# Energy of the cross-tie wall in the sharp-interface model

A domain wall in a soft magnetic film can lower its energy by breaking up into a periodic pattern of weaker walls. This tutorial derives the energy of the straight wall, constructs the pattern, and computes the pattern's energy for every wall angle at which it exists.

## 1. Premises and conventions

The magnetisation is $M_s\mathbf m$, where $\mathbf m$ is a unit vector in the film plane $(x,y)$ that does not vary through the thickness. Stray fields are those of this two-dimensional problem. Anisotropy and applied field are zero. The energy density is

$$A|\nabla\mathbf m|^2+\tfrac12\mu_0H^2,\qquad K_d=\tfrac12\mu_0M_s^2 ,$$

with exchange stiffness $A$ and stray field $\mathbf H$. Wall energies are per unit area of wall face, so a wall's energy per unit film thickness is its energy times its length in the plane.

A wall of **half-angle** $\theta$, with $0<\theta\le\pi/2$, separates two domains whose magnetisations lie at angles $-\theta$ and $+\theta$ from the wall normal $\mathbf n$. Inside the wall $\mathbf m$ turns through $\mathbf n$.

The sharp-interface model adds one premise: walls are thin compared with the pattern, and the energy of a pattern is the sum of its wall lengths, each weighted with the straight-wall energy for the local half-angle. Exchange energy between walls and the energy of isolated points are left out. Between walls $\nabla\cdot\mathbf m=0$, and across each wall $\mathbf m\cdot\mathbf n$ is continuous, so the pattern carries no net magnetic charge.

## 2. The straight wall

Let $\xi$ be the coordinate along $\mathbf n$ and $\varphi(\xi)$ the angle between $\mathbf m$ and $\mathbf n$. Since $\nabla\cdot(\mathbf H+M_s\mathbf m)=0$ and everything depends on $\xi$ alone, $H_\xi+M_s\cos\varphi$ is constant. The field vanishes in the domains, where $\cos\varphi=\cos\theta$, so

$$H_\xi=-M_s(\cos\varphi-\cos\theta).$$

The component of $\mathbf H$ along the wall is constant because $\nabla\times\mathbf H=0$, hence zero. The wall energy is therefore

$$\sigma=\int_{-\infty}^{\infty}\left[A\varphi'^2+K_d(\cos\varphi-\cos\theta)^2\right]d\xi .$$

From $a^2+b^2\ge2ab$, and because $\varphi$ runs from $-\theta$ to $\theta$,

$$\sigma\ \ge\ 2\sqrt{AK_d}\int_{-\theta}^{\theta}(\cos\varphi-\cos\theta)\,d\varphi .$$

Equality holds when $\sqrt A\,\varphi'=\sqrt{K_d}(\cos\varphi-\cos\theta)$. This equation has a solution rising from $-\theta$ to $\theta$, because its right side is positive between these two zeros. The minimum is

$$\boxed{\sigma_{\rm s}(\theta)=4\sqrt{AK_d}\,f(\theta),\qquad f(\theta)=\sin\theta-\theta\cos\theta.}$$

For $\theta=\pi/2$ this gives $4\sqrt{AK_d}$, and the profile is $\sin\varphi=\tanh(\xi/\ell)$ with $\ell=\sqrt{A/K_d}$.

## 3. Constructing the pattern

Take the main wall along the $x$ axis. The domains are to be $\mathbf m=(-\sin\theta,\cos\theta)$ far above and $(\sin\theta,\cos\theta)$ far below, with $\pi/4<\theta\le\pi/2$.

Write $\mathbf m=(-\partial_y\psi,\partial_x\psi)$ with a continuous function $\psi$. Then $\nabla\cdot\mathbf m=0$ wherever $\psi$ is smooth. Across a kink, $\mathbf m\cdot\mathbf n$ is continuous because it is, up to sign, the derivative of $\psi$ along the kink. The condition $|\mathbf m|=1$ becomes $|\nabla\psi|=1$.

Let $\mathbf e(\alpha)=(\cos\alpha,\sin\alpha)$. The building block for $y\ge0$ is

$$g(X,y)=\max_{\pi/4\le a\le3\pi/4}(X\cos a+y\sin a).$$

The maximum lies at $a=\alpha$, the polar angle of $(X,y)$ clipped to the interval $[\pi/4,3\pi/4]$. Hence $\nabla g=\mathbf e(\alpha)$ and $|\nabla g|=1$. There are two kinds of region:

- **Fan**, $y>|X|$: here $g=\sqrt{X^2+y^2}$, and $\mathbf m$ follows circular arcs about the origin.
- **Triangle**, $y<|X|$: here $\alpha=\pi/4$ or $3\pi/4$, and $\mathbf m$ is uniform.

Now place such a centre at each point $x=kL$, with $k$ an integer and $L$ the period, and set for $y\ge0$

$$\psi(x,y)=\min_k\psi_k,\qquad \psi_k=kL\cos\theta+g(x-kL,y).$$

The minimum exists because $g$ grows as $|X|/\sqrt2$ at large $|X|$ and $\cos\theta<1/\sqrt2$. For $y<0$ set $\psi(x,y)=\psi(x,-y)$, which reverses $m_x$ and keeps $m_y$.

**Far field.** Consider $G(X,y)=g(X,y)-X\cos\theta-y\sin\theta$. It is non-negative, since $\theta$ lies in the interval of the maximum. It scales in proportion to distance from the origin, and it vanishes only on the ray of direction $\theta$. Subtracting $x\cos\theta+y\sin\theta$ from $\psi_k$ leaves $G(x-kL,y)$, so the chosen $k$ minimises $G$. At height $y$ some centre has its ray within a horizontal distance $L/2$ of the point, which makes its $G$ of order $L^2/y$. A centre seen under a direction that differs from $\theta$ by a fixed angle has $G$ of order $y$ or more. Hence $\alpha\to\theta$ as $y\to\infty$, and the domains are the required ones.

**Walls on the axis.** At $y=0$ the slope of $\psi$ along $x$ is $\pm1/\sqrt2$. The magnetisations above and below lie at $\pi/4$ from the normal, so the half-angle is $\pi/4$ all along the axis. Let $p$ be the fraction of the axis with $\alpha=\pi/4$. Since $\psi$ grows by $L\cos\theta$ per period,

$$\frac{p-(1-p)}{\sqrt2}=\cos\theta\quad\Rightarrow\quad p=\frac12+\frac{\cos\theta}{\sqrt2}.$$

**Cross-ties.** Above the axis, walls lie where $\psi_j=\psi_k$ with $j<k$. The centre further right is seen under the larger polar angle, so $\alpha_j\le\alpha_k$. Put $\beta=(\alpha_j+\alpha_k)/2$ and $\delta=(\alpha_k-\alpha_j)/2$. Then

$$\nabla(\psi_j-\psi_k)=\mathbf e(\beta-\delta)-\mathbf e(\beta+\delta)=-2\sin\delta\;\mathbf n,\qquad \mathbf n=(-\sin\beta,\cos\beta).$$

So $\mathbf n$ is the wall normal and points into region $j$. On both sides $\mathbf m\cdot\mathbf n=\cos\delta$, which makes $\delta$ the half-angle. Clipping gives $\delta\le\pi/4$: no wall in the pattern turns $\mathbf m$ by more than a right angle.

## 4. Adding up the cross-ties

The cross-ties may be curved, but their total energy follows from the divergence theorem. Define

$$\boldsymbol\Phi(\alpha)=(\cos\alpha+\alpha\sin\alpha,\ \sin\alpha-\alpha\cos\alpha),\qquad \frac{d\boldsymbol\Phi}{d\alpha}=\alpha\,\mathbf e(\alpha).$$

Between walls, $\nabla\cdot\boldsymbol\Phi=\alpha\,\mathbf e(\alpha)\cdot\nabla\alpha=0$, because $\alpha$ is constant along each ray of a fan and throughout each triangle. At a cross-tie, the outward fluxes from its two sides add up to

$$[\boldsymbol\Phi(\alpha_k)-\boldsymbol\Phi(\alpha_j)]\cdot\mathbf n=\int_{\beta-\delta}^{\beta+\delta}s\sin(s-\beta)\,ds=2f(\delta),$$

where $\mathbf e(s)\cdot\mathbf n=\sin(s-\beta)$ was used. The flux thus measures the wall energy.

Apply the theorem to one period of the upper half-plane. The fluxes through the two sides cancel by periodicity. Small arcs around the centres contribute nothing in the limit, since $\boldsymbol\Phi$ is bounded. The top contributes $L\Phi_y(\theta)$, and the axis contributes minus the integral of $\Phi_y$. Because $\Phi_y=f$, the cross-ties of the upper half satisfy

$$2\int f(\delta)\,dl=L\left[p\,f(\pi/4)+(1-p)\,f(3\pi/4)-f(\theta)\right].$$

The lower half is a mirror image, so the left side is already the sum over both halves. Insert $f(\pi/4)=(1-\pi/4)/\sqrt2$, $f(3\pi/4)=(1+3\pi/4)/\sqrt2$ and $p$:

$$\frac2L\int f(\delta)\,dl=\frac{1+\pi/4}{\sqrt2}-\sin\theta-\left(\frac\pi2-\theta\right)\cos\theta .$$

The wall on the axis adds $f(\pi/4)$ per unit length. The total, multiplied by $4\sqrt{AK_d}$, is

$$\boxed{\sigma_{\rm ct}(\theta)=4\sqrt{AK_d}\left[\sqrt2-\sin\theta-\left(\frac\pi2-\theta\right)\cos\theta\right],\qquad \frac\pi4<\theta\le\frac\pi2.}$$

The period $L$ has dropped out. For the wall that reverses $\mathbf m$,

$$\boxed{\sigma_{\rm ct}(\pi/2)=4(\sqrt2-1)\sqrt{AK_d}.}$$

**Direct check at $\theta=\pi/2$.** The cross-ties are now the straight lines halfway between centres. Their half-angle is $\pi/4$ for $|y|\le L/2$. Beyond that, $|y|=(L/2)\cot\delta$. Per unit length of the main wall they contribute

$$f(\pi/4)+\int_0^{\pi/4}\frac{\sin\delta-\delta\cos\delta}{\sin^2\delta}\,d\delta
=f(\pi/4)+\left[\frac{\delta}{\sin\delta}\right]_0^{\pi/4}
=f(\pi/4)+\frac{\pi}{2\sqrt2}-1 .$$

Adding $f(\pi/4)$ for the axis gives $\sqrt2-1$, as before.

## 5. Which wall has the lower energy?

The energy saved by the pattern, in units of $4\sqrt{AK_d}$, is

$$D(\theta)=f(\theta)-\frac{\sigma_{\rm ct}(\theta)}{4\sqrt{AK_d}}=2\sin\theta+\left(\frac\pi2-2\theta\right)\cos\theta-\sqrt2 .$$

It obeys

$$D(\pi/4)=0,\qquad D'(\theta)=\left(2\theta-\frac\pi2\right)\sin\theta .$$

The derivative is positive for $\pi/4<\theta\le\pi/2$, so $D>0$ there. The cross-tie pattern has less energy than the straight wall at every half-angle above $\pi/4$. As $\theta$ falls to $\pi/4$, $p$ rises to 1 and the two energies meet.

Half-angle $\theta$ runs from $\pi/4$ to $\pi/2$ in the plot of the two wall energies, which are given in units of $4\sqrt{AK_d}$, so that no material parameter or period has to be fixed. The curves start together at $\pi/4$ and separate steadily: the straight wall climbs ever more steeply to 1, while the cross-tie wall levels off at 0.414.

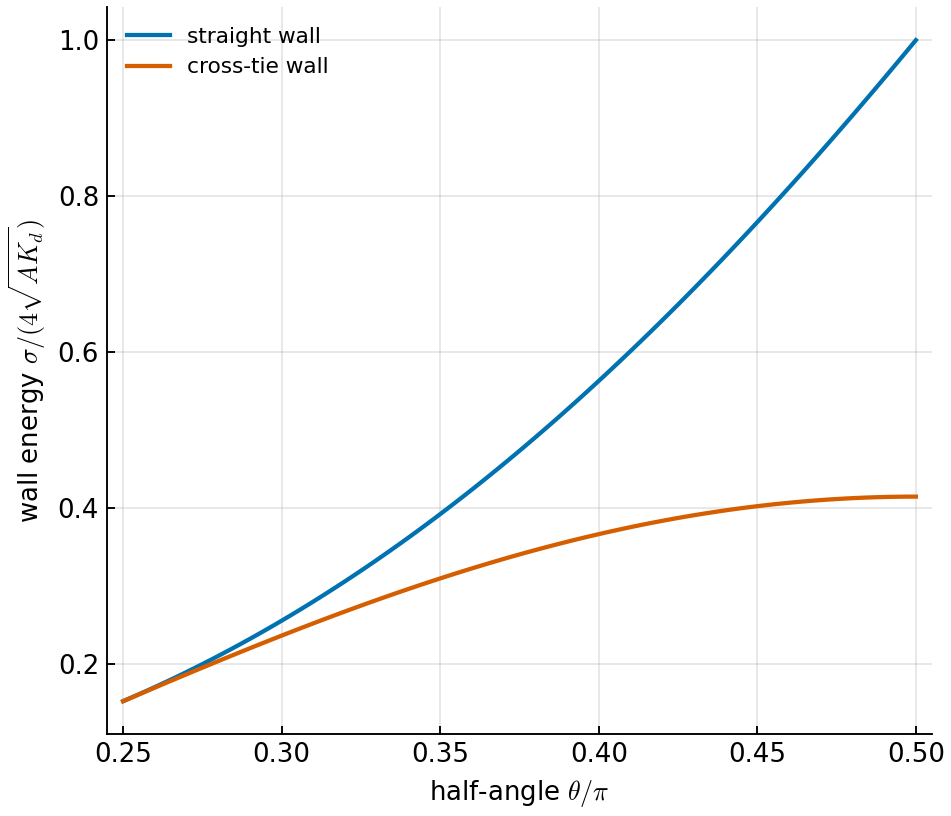

## 6. Illustration: a model soft Fe–Co–B film

Take a model film with an assumed exchange stiffness $A=$ 1.5 × 10⁻¹¹ J/m, an assumed magnetisation $M_s=$ 1.2 × 10⁶ A/m and an assumed pattern period $L=$ 2000 nm. Then

- $K_d=\mu_0M_s^2/2=$ 9.05 × 10⁵ J/m³,
- $\sqrt{AK_d}=$ 0.00368 J/m²,
- $\ell=\sqrt{A/K_d}=$ 4.07 nm.

The period is 491 times $\ell$, in line with the thin-wall premise. The two formulas give:

| Half-angle $\theta$ | Straight wall (J/m²) | Cross-tie wall (J/m²) |
|---|---|---|
| $\pi/3$ | 0.00505 | 0.00422 |
| $\pi/2$ | 0.0147 | 0.00610 |

For the wall that reverses the magnetisation, the pattern lowers the model's wall energy by 58.6 percent. This percentage equals $100(2-\sqrt2)$ and does not depend on the assumed parameters.